\section{Free twist in the rigidity count of fluorinated carbon}

A covalent network with a fraction $x_1$ of singly bonded atoms has as many stretching and bending constraints as degrees of freedom when its mean coordination is
\begin{equation}
r_c^{(0)} = \frac{12}{5}-\frac{2}{5}\,x_1 . \label{eq:rc0}
\end{equation}
Behind this result stands the assumption that the two ends of every bond turn freely against each other about the bond axis. This page drops that assumption for carbon--carbon double bonds. The threshold then falls by $\frac25$ times the number of double bonds per atom. In the model film treated below, this shift turns an underconstrained network into an overconstrained one.

\subsection{What is being counted}

Take $N$ atoms in three dimensions, with displacements collected in a vector $u$ of $3N$ components. For small displacements about a stress-free equilibrium the energy is
\begin{equation}
U=\frac12\sum_{m=1}^{N_c} k_m\,(a_m\cdot u)^2,\qquad k_m>0 ,
\end{equation}
where each $a_m\cdot u$ is the change of one bond length or one angular coordinate. Each term is called a constraint. Since no term is negative, $U=0$ requires every $a_m\cdot u$ to vanish. The number of independent displacements that cost no energy is therefore
\begin{equation}
M_0 = 3N-N_c+N_{\mathrm{red}}, \label{eq:modes}
\end{equation}
where $N_{\mathrm{red}}$, the number of redundant constraints, is $N_c$ minus the largest number of linearly independent $a_m$. The values of the $k_m$ do not enter: a soft spring and a stiff one count alike, as long as both constants are positive.

With $n=N_c/N$ constraints per atom, we call the network isostatic in the mean when $n=3$. If $n<3$, equation \eqref{eq:modes} guarantees at least $(3-n)N$ zero-energy displacements. If $n>3$, it guarantees at least $(n-3)N$ redundant constraints. These are statements about the whole network; a network with $n>3$ can still contain floppy parts, if its redundant constraints are numerous enough elsewhere.

Now count the constraints at an atom with $r$ neighbours.

\begin{itemize}
\item \textbf{Stretching.} Each bond is shared by two atoms, which gives $r/2$ per atom.
\item \textbf{Bending, $r\ge 2$, bonds not all collinear.} Each bond direction takes two angles, so $r$ directions take $2r$. Turning all directions together changes no bond angle and removes three. This leaves $2r-3$.
\item \textbf{Bending, $r=1$.} One direction takes two angles, and turning the atom's surroundings removes both. This leaves $0$, whereas the formula $2r-3$ would give $-1$.
\end{itemize}

Let $x_r$ be the fraction of atoms with $r$ neighbours and $\bar r=\sum_r r\,x_r$ the mean coordination, terminal atoms included. Using $2r-3$ for all atoms and then adding $1$ for each terminal atom gives
\begin{equation}
n_0=\sum_r x_r\left(\frac r2+2r-3\right)+x_1=\frac52\,\bar r-3+x_1 . \label{eq:n0}
\end{equation}
Setting $n_0=3$ yields equation \eqref{eq:rc0}.

\subsection{Where free twist enters}

The assumption enters through what the list leaves out. Bending constraints fix the bond directions at one atom relative to each other. They do not compare the directions at one end of a bond with those at the other end. The angle between the two sets, measured about the bond, is the dihedral angle, and no term in equation \eqref{eq:n0} contains it.

A six-atom fragment shows the gap. Let two carbon atoms be joined by a double bond, and let each carry two further neighbours, all six atoms lying in a plane. The fragment has $3\cdot 6-6=12$ internal degrees of freedom. It has $5$ bond lengths and $2\cdot 3=6$ bending coordinates, together $11$. At least one internal motion is left without a restoring force.

To identify it, put the carbon atoms at $(0,0)$ and $(b,0)$, the left neighbours at $(-p,\pm h)$ and the right neighbours at $(b+p,\pm h)$, with $b,p,h>0$. Displacements normal to the plane change no bond length and no in-plane angle to first order. Call them $z_1,z_2$ for the carbon atoms, $u_\pm$ for the left neighbours and $v_\pm$ for the right ones. The out-of-plane bending coordinates are the heights of each carbon atom above the plane of its three neighbours:
\begin{align}
w_1&=z_1-\frac{b\,(u_++u_-)/2+p\,z_2}{b+p},\\
w_2&=z_2-\frac{b\,(v_++v_-)/2+p\,z_1}{b+p}.
\end{align}
The change of the dihedral angle is
\begin{equation}
\tau=\frac{(v_+-v_-)-(u_+-u_-)}{2h}.
\end{equation}
Now turn the right end by $\theta/2$ and the left end by $-\theta/2$ about the bond:
\begin{equation}
z_1=z_2=0,\qquad v_\pm=\pm\frac{h\theta}{2},\qquad u_\pm=\mp\frac{h\theta}{2}.
\end{equation}
This gives $w_1=w_2=0$ and $\tau=\theta$. The twist is thus the missing coordinate. The six normal displacements contain three rigid motions (one shift and two tilts), and $w_1$, $w_2$ and $\tau$ account for the other three. A term $\frac12 k_\tau\tau^2$ with $k_\tau>0$ adds one constraint that is independent of the bending terms in this fragment.

\subsection{The correction}

Let $t$ be the number of double bonds per atom of the network, and let each of them resist twist. Single bonds still twist freely. The count becomes
\begin{equation}
n=\frac52\,\bar r-3+x_1+t , \label{eq:n1}
\end{equation}
and $n=3$ gives the corrected threshold
\begin{equation}
r_c=\frac{12}{5}-\frac25\,x_1-\frac25\,t . \label{eq:rc1}
\end{equation}
The count is linear in $t$, so this first correction is also the whole effect of the added twist terms on the threshold.

A second count confirms both coefficients. Suppose that each terminal atom is bonded to a carbon atom and that every carbon atom has at least three neighbours. Treat each carbon atom with its fixed bond directions as a rigid body with $6$ degrees of freedom. A terminal atom sits at a fixed place in the body of its carbon atom and adds nothing. A carbon--carbon bond fixes the position of the second atom as seen from the first body, which takes $3$ conditions. It also fixes the direction back to the first atom as seen from the second body, which takes $2$ more. Such a bond is a hinge with $5$ conditions, and a bond that resists twist has $6$.

There are $N(1-x_1)$ bodies and $N(\bar r/2-x_1)$ carbon--carbon bonds. Balance requires
\begin{equation}
6(1-x_1)-5\left(\frac{\bar r}{2}-x_1\right)-t=0 ,
\end{equation}
which is equation \eqref{eq:rc1} again. In terms of the mean number of carbon neighbours per carbon atom, $r_s=(\bar r-2x_1)/(1-x_1)$, the same balance reads
\begin{equation}
r_s=\frac{12}{5}-\frac25\,\frac{t}{1-x_1}. \label{eq:skeleton}
\end{equation}
In this form the threshold value of $r_s$ depends only on $t/(1-x_1)$, the number of double bonds per carbon atom.

\subsection{Size in a fluorinated amorphous carbon film}

The model film consists of fluorine and carbon. Each fluorine atom has one bond, to carbon. A fraction $s$ of the carbon atoms has three neighbours and the rest has four. Each three-neighbour carbon atom belongs to one double bond with another such atom. Hence
\begin{equation}
\bar r=x_1+(1-x_1)(4-s),\qquad t=\frac{s\,(1-x_1)}{2}.
\end{equation}
We assume a fluorine fraction $x_1=0.53$ and $s=0.5$. These are parameters of the model, so the numbers below belong to the model and not to a particular deposited film.

The mean coordination is $\bar r=2.175$, and there are $t=0.1175$ double bonds per atom. The two counts compare as follows.

\begin{center}
\begin{tabular}{lcc}
 & free twist & double bonds resist twist\\ \hline
constraints per atom & 2.9675 & 3.0850\\
threshold coordination & 2.188 & 2.141\\
$\bar r$ minus threshold & -0.013 & 0.034\\
threshold of $r_s$ & 2.400 & 2.300
\end{tabular}
\end{center}

The threshold moves down by 0.047. For comparison, the terminal-atom term $\frac25x_1$ is 0.212, so the correction is 22.2 percent of it. The shift is small on the scale of the coordination, yet it exceeds the distance of the film from the threshold. With free twist the film has at least 0.0325 zero-energy displacements per atom. With twist resistance it has at least 0.0850 redundant constraints per atom instead. The skeleton tells the same story: its coordination $r_s=2.372$ lies between the two thresholds in the last row.

\subsection{The same shift as a fluorine fraction}

For a film specified by composition, it helps to solve for the fluorine fraction at which $n=3$. Inserting $\bar r$ and $t$ into equations \eqref{eq:n0} and \eqref{eq:n1} gives
\begin{align}
n_0&=\frac{x_1}{2}+(1-x_1)\left(7-\frac{5s}{2}\right),\\
n&=\frac{x_1}{2}+(1-x_1)(7-2s).
\end{align}
Both fall as $x_1$ rises at fixed $s$, since $0\le s\le1$ makes each bracket larger than $\frac12$. The isostatic fluorine fractions are
\begin{equation}
x_1^{(0)}=\frac{8-5s}{13-5s},\qquad x_1^{*}=\frac{8-4s}{13-4s}, \label{eq:xstar}
\end{equation}
and their difference is
\begin{equation}
x_1^{*}-x_1^{(0)}=\frac{5s}{(13-4s)(13-5s)} .
\end{equation}
It is positive for $s>0$: a network whose double bonds resist twist can take up more fluorine before its constraints run short.

\begin{center}
\begin{tabular}{cccc}
$s$ & $x_1^{(0)}$ & $x_1^{*}$ & difference\\ \hline
$1/4$ & 0.574 & 0.583 & 0.0089\\
$1/2$ & 0.524 & 0.545 & 0.0216\\
$3/4$ & 0.459 & 0.500 & 0.0405\\
$1$ & 0.375 & 0.444 & 0.0694
\end{tabular}
\end{center}

The model film, with $s=1/2$, falls inside the window of the second row. Films in such a window change sides when the assumption is dropped; films outside it stay on the same side of $n=3$.

The fluorine fraction $x_1$ at which $n=3$ is plotted against the fraction $s$ of carbon atoms with three neighbours, once with free twist and once with every double bond resisting twist. The window between the two curves opens from zero width at $s=0$ and widens as $s$ grows. The model film, at $s=0.5$ and $x_1=0.53$, lies between the curves.

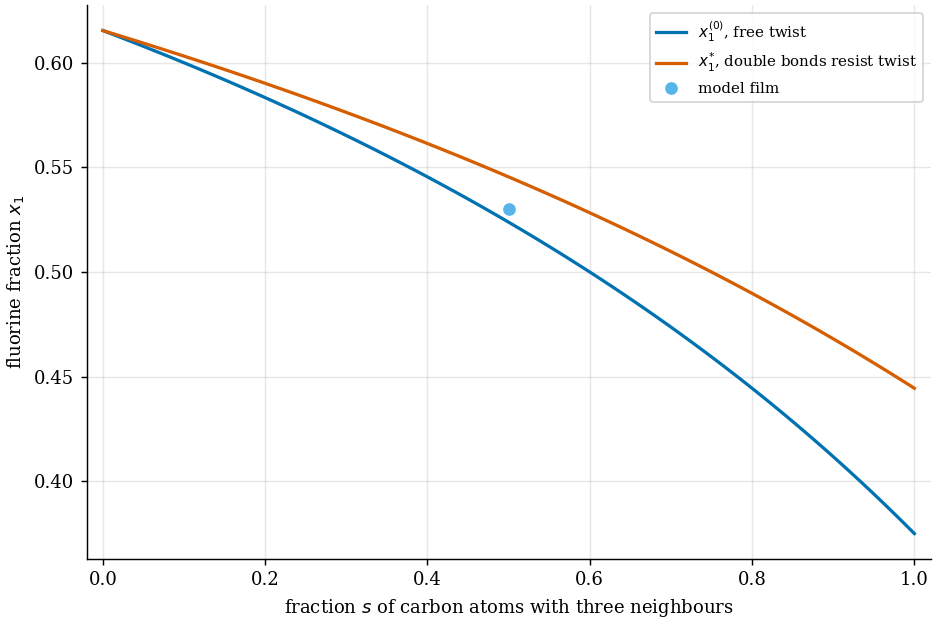

\subsection{If some double bonds twist freely}

Let a fraction $f$ of the double bonds have $k_\tau>0$ and the rest $k_\tau=0$. Then $t$ in equation \eqref{eq:n1} is replaced by $f\,t$, and the film reaches $n=3$ at
\begin{equation}
f_c=\frac{3-n_0}{t}.
\end{equation}
For the model film $f_c=0.277$. Once a larger fraction of its double bonds resists twist, the film has more constraints than degrees of freedom. The fluorine fraction, the mean coordination and the number of twist-resisting bonds per atom together suffice to place a film of this kind relative to the threshold.